\section*{Orbital moment of the spinless $\Gamma_{25'}$ triplet: sign and response}

\textbf{Conventions.} Electron charge $-e$ with $e>0$; uniform field $\mathbf B$; no spin, no spin-orbit coupling; $\mu_B=e\hbar/2m_0$. In the envelope equation $\mathbf k=-i\nabla+e\mathbf A/\hbar$, so that
\begin{equation}
[k_x,k_y]=-\frac{ie}{\hbar}B_z .
\end{equation}
The triplet $X,Y,Z$ of silicon transforms as $yz,zx,xy$ and lies at $E_v$. All band-edge functions are chosen real.

\subsection*{1. From the antisymmetric term to $\mathbf L$}

Second-order $\mathbf k\cdot\mathbf p$ theory gives
\begin{equation}
H^{(2)}_{nn'}=\frac{\hbar^2}{m_0^2}\sum_{ab}k_ak_b\sum_l\frac{p^a_{nl}\,p^b_{ln'}}{E_v-E_l},
\end{equation}
where $n,n'$ run over the triplet and $l$ over the states outside it. Split $k_xk_y$ and $k_yk_x$ into half the anticommutator plus or minus half the commutator. The commutator part is
\begin{equation}
\frac{\hbar^2}{2m_0^2}[k_x,k_y]\sum_l\frac{p^x_{nl}p^y_{ln'}-p^y_{nl}p^x_{ln'}}{E_v-E_l}
=\mu_BB_z\,(L_z)_{nn'},
\end{equation}
\begin{equation}
(L_z)_{nn'}=-\frac{i}{m_0}\sum_l\frac{p^x_{nl}p^y_{ln'}-p^y_{nl}p^x_{ln'}}{E_v-E_l}.
\end{equation}
$L_z$ is dimensionless (angular momentum in units of $\hbar$), and the magnetic moment is $-\mu_B\mathbf L$.

\emph{Sign check.} Take the first excited pair $|10\rangle,|01\rangle$ of a planar isotropic oscillator of frequency $\omega$. The product $p^xp^y$ runs through $|00\rangle$ with denominator $+\hbar\omega$; $p^yp^x$ runs through $|11\rangle$ with denominator $-\hbar\omega$. Each product of momenta is $m_0\hbar\omega/2$. Hence $(L_z)_{10,01}=-i(\tfrac12+\tfrac12)=-i$, the element of $(xp_y-yp_x)/\hbar$.

\emph{Non-degenerate state.} Without spin-orbit coupling, a non-degenerate orbital at a time-reversal-invariant point can be chosen real, and so can the states $l$. Then $p^a_{nl}$ is imaginary and $p^b_{ln}=-p^b_{nl}$. The product $p^x_{nl}p^y_{ln}=-p^x_{nl}p^y_{nl}$ is symmetric in $x,y$, so $L_z=0$. A moment needs off-diagonal elements within a degenerate set.

\subsection*{2. The constant $K$ and a two-set model}

Define $K$ by the off-diagonal element
\begin{equation}
H_{XY}=\tfrac N2(k_xk_y+k_yk_x)+\tfrac K2(k_xk_y-k_yk_x).
\end{equation}
Comparison with Section 1 gives
\begin{equation}
\mathbf L=\Lambda\,\mathbf l,\qquad \Lambda=\frac{m_0K}{\hbar^2},\qquad (l_c)_{ab}=-i\epsilon_{cab},
\end{equation}
with $\mathbf l$ the spin-1 matrices in the basis $X,Y,Z$. Cubic symmetry makes $\Lambda$ the same for the three components.

The model keeps two sets of intermediate states.
\begin{itemize}
\item $\Gamma_{2'}$ singlet $S\sim xyz$, at $E_v+\varepsilon_2$: $\langle X|p_x|S\rangle=\langle Y|p_y|S\rangle=\langle Z|p_z|S\rangle=iP$.
\item $\Gamma_{15}$ triplet $x',y',z'$, at $E_v+\varepsilon_{15}$: $\langle X|p_y|z'\rangle=\langle Y|p_x|z'\rangle=iQ$, and cyclic.
\end{itemize}
For the element $XY$, the singlet contributes to $p^xp^y$ and the triplet to $p^yp^x$. They therefore enter with opposite signs. With $E_P=2P^2/m_0$ and $E_Q=2Q^2/m_0$,
\begin{equation}
\Lambda=\frac12\left(\frac{E_Q}{\varepsilon_{15}}-\frac{E_P}{\varepsilon_2}\right).
\end{equation}

\textbf{Inputs.} The compiled direct gap of Si, $3.35$ eV (Tiago 2004), is assumed to be $\varepsilon_{15}$. Further assumed parameters are $\varepsilon_2=4.2$ eV, $E_P=21$ eV and $E_Q=14$ eV. All results below belong to this model.

\textbf{Reference state.} $\Lambda_0=-0.4104$, that is $K=-3.13$ eV\,\AA$^2$. At $B=10$ T along $[001]$ the Zeeman levels are $m\,w$ with $m=-1,0,1$ and
\begin{equation}
w=\Lambda_0\mu_BB=-0.238\ \mathrm{meV}.
\end{equation}
Since $\Lambda_0<0$, the state $(X+iY)/\sqrt2$ with $m=+1$ lies lowest. Here and below, the part of $H$ symmetric in $k_a,k_b$ is set aside; the levels are those of the Zeeman matrix plus any stated splitting.

\subsection*{3. Question}

Starting from the reference state, make one change at a time. Predict sign and size of the effect on the Zeeman levels by reasoning, then calculate.
\begin{enumerate}
\item[(a)] The field turns from $[001]$ to $[111]$ at fixed magnitude.
\item[(b)] The $\Gamma_{2'}$ level rises by $1.2$ eV.
\item[(c)] $\Gamma_{2'}$ and $\Gamma_{15}$ both rise by $0.2$ eV.
\item[(d)] A uniaxial perturbation raises $Z$ above $X,Y$ by an assumed $\Delta=10$ meV.
\item[(e)] A $\Gamma_{12'}$ doublet is admitted as a third intermediate set.
\end{enumerate}
Momentum elements stay fixed throughout; in (d) $\Lambda_0$ stays fixed too.

\subsection*{4. Answers}

\textbf{(a) Field direction.}

\emph{Reasoning.} The Zeeman matrix is $\mu_BB\Lambda_0\,\mathbf n\cdot\mathbf l$ with unit vector $\mathbf n$. A component of a spin-1 operator has the same eigenvalues along every axis. Predicted effect on the levels: none.

\emph{Calculation.}
\begin{equation}
\det(\lambda-\mathbf n\cdot\mathbf l)=\lambda^3-\lambda\,|\mathbf n|^2 .
\end{equation}
For $|\mathbf n|=1$ the roots are $-1,0,1$. The eigenvectors turn with the field; the levels stay at $0,\pm w$.

\medskip
\textbf{(b) $\Gamma_{2'}$ raised.}

\emph{Reasoning.} The singlet supplies the negative term. A larger denominator weakens it, so $\Lambda$ moves upward. The two terms cancel at
\begin{equation}
\varepsilon_2^*=\varepsilon_{15}\frac{E_P}{E_Q}=5.03\ \mathrm{eV}.
\end{equation}
The shifted level lies above this value, so the moment must reverse.

\emph{Calculation.} With $\varepsilon_2=5.40$ eV,
\begin{equation}
\Lambda=0.145,\qquad \frac{|\Lambda|}{|\Lambda_0|}=0.354 .
\end{equation}
The state $m=+1$ is now highest, and the splitting is smaller than in the reference state.

\medskip
\textbf{(c) Both levels raised.}

\emph{Reasoning.} Both terms shrink in magnitude, which tempts one to predict a smaller $|\Lambda|$. The sign of the change depends on which term shrinks faster. For a common shift $\delta$,
\begin{equation}
\left.\frac{d\Lambda}{d\delta}\right|_0=\frac12\left(\frac{E_P}{\varepsilon_2^2}-\frac{E_Q}{\varepsilon_{15}^2}\right)=-0.0285\ \mathrm{eV}^{-1}.
\end{equation}
The positive $\Gamma_{15}$ term has the smaller denominator and loses more. Hence $\Lambda$ becomes more negative. The linear estimate of the change is $-0.00570$.

\emph{Calculation.} The full formula gives $\Lambda=-0.4145$, a change of $-0.00408$. The sign is as predicted; the size is below the linear estimate because the slope weakens with $\delta$. It vanishes at
\begin{equation}
\delta^*=\frac{\varepsilon_2-r\,\varepsilon_{15}}{r-1}=0.432\ \mathrm{eV},\qquad r=\sqrt{E_P/E_Q},
\end{equation}
where $\Lambda$ reaches its minimum
\begin{equation}
\Lambda^*=-\frac{(\sqrt{E_P}-\sqrt{E_Q})^2}{2(\varepsilon_2-\varepsilon_{15})}=-0.4160.
\end{equation}
For larger shifts $\Lambda$ rises towards zero from below.

A shallow minimum at $\delta^*$ separates falling from rising $\Lambda$ in the plot of the full formula against the common shift $\delta$, with $E_P=21$ eV, $E_Q=14$ eV and the initial level energies $\varepsilon_2=4.2$ eV and $\varepsilon_{15}=3.35$ eV held fixed. The shift of $0.2$ eV lies on the falling side. Well beyond the minimum the curve crosses the reference value $\Lambda_0$, and from there on the Zeeman splitting is smaller than in the reference state.

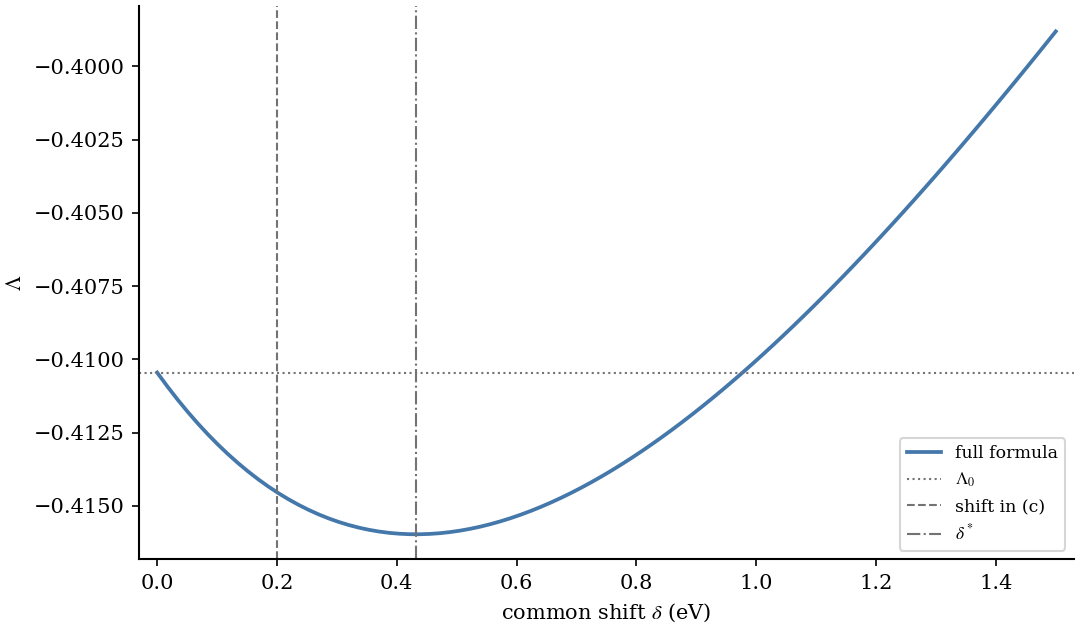

\medskip
\textbf{(d) Uniaxial splitting.}

\emph{Reasoning.} Take $X,Y$ as the zero of energy. For $\mathbf B\parallel[001]$, $l_z$ acts within the pair $X,Y$, which is still degenerate. The linear splitting of that pair should survive in full. For $\mathbf B\parallel[100]$, $l_x$ couples $Y$ to $Z$ and has no element within the pair. The linear effect should vanish. What remains is level repulsion of second order, about $w^2/\Delta$: smaller than $|w|$ by the factor $|w|/\Delta=0.0238$.

\emph{Calculation.} For $\mathbf B\parallel[001]$ the levels are $\pm w$ and $\Delta$. For $\mathbf B\parallel[100]$ they are $0$ and
\begin{equation}
E_\pm=\frac\Delta2\pm\sqrt{\frac{\Delta^2}4+w^2},\qquad E_-\to-\frac{w^2}{\Delta}\quad(|w|/\Delta\to0).
\end{equation}
The lower level moves by
\begin{equation}
E_-=-5.64\ \mu\mathrm{eV},
\end{equation}
compared with the linear shift $|w|=238$ $\mu$eV for $[001]$. To leading order, doubling $B$ quadruples this shift and doubling $\Delta$ halves it. Reversing $B$ leaves it unchanged.

If a further perturbation separates $X$ from $Y$ as well, all three states are non-degenerate. The diagonal elements of $\mathbf l$ vanish in this basis, so no linear shift remains for any field direction.

\medskip
\textbf{(e) A $\Gamma_{12'}$ doublet.}

\emph{Reasoning.} Its functions $l=1,2$ have elements $\langle a|p_a|l\rangle=iR\,e^l_a$, with
\begin{equation}
\mathbf e^1=\frac{(1,-1,0)}{\sqrt2},\qquad \mathbf e^2=\frac{(-1,-1,2)}{\sqrt6}.
\end{equation}
Like the singlet, the doublet enters $XY$ through $p^xp^y$. But $\sum_l e^l_xe^l_y=-\tfrac13$ is negative, whereas the corresponding factor for the singlet is $+1$. The contribution is therefore positive and opposes the negative $\Lambda_0$.

\emph{Calculation.} With $E_R=2R^2/m_0$ and the doublet at $E_v+\varepsilon_{12}$,
\begin{equation}
\delta\Lambda=\frac{R^2}{3m_0\varepsilon_{12}}=\frac{E_R}{6\,\varepsilon_{12}} .
\end{equation}
For assumed $E_R=6$ eV and $\varepsilon_{12}=9$ eV this is $\delta\Lambda=0.111$, so $\Lambda=-0.299$. The level order is kept and the splitting is reduced.

\subsection*{5. Summary}

\begin{center}
\begin{tabular}{lll}
Change & $\Lambda$ & Effect on Zeeman levels\\ \hline
reference & $-0.4104$ & $m=+1$ lowest\\
(a) $\mathbf B$ to $[111]$ & $-0.4104$ & none\\
(b) $\Gamma_{2'}$ up & $0.1451$ & order reversed, splitting smaller\\
(c) both sets up & $-0.4145$ & splitting larger\\
(d) $Z$ up, $\mathbf B\parallel[001]$ & $-0.4104$ & $X,Y$ splitting unchanged\\
(d) $Z$ up, $\mathbf B\parallel[100]$ & $-0.4104$ & linear term removed\\
(e) $\Gamma_{12'}$ admitted & $-0.2993$ & splitting smaller
\end{tabular}
\end{center}

Changes (b), (c) and (e) act on the constant $K$. Changes (a) and (d) leave $K$ fixed and test how the matrix $\mathbf l$ acts within the degenerate states.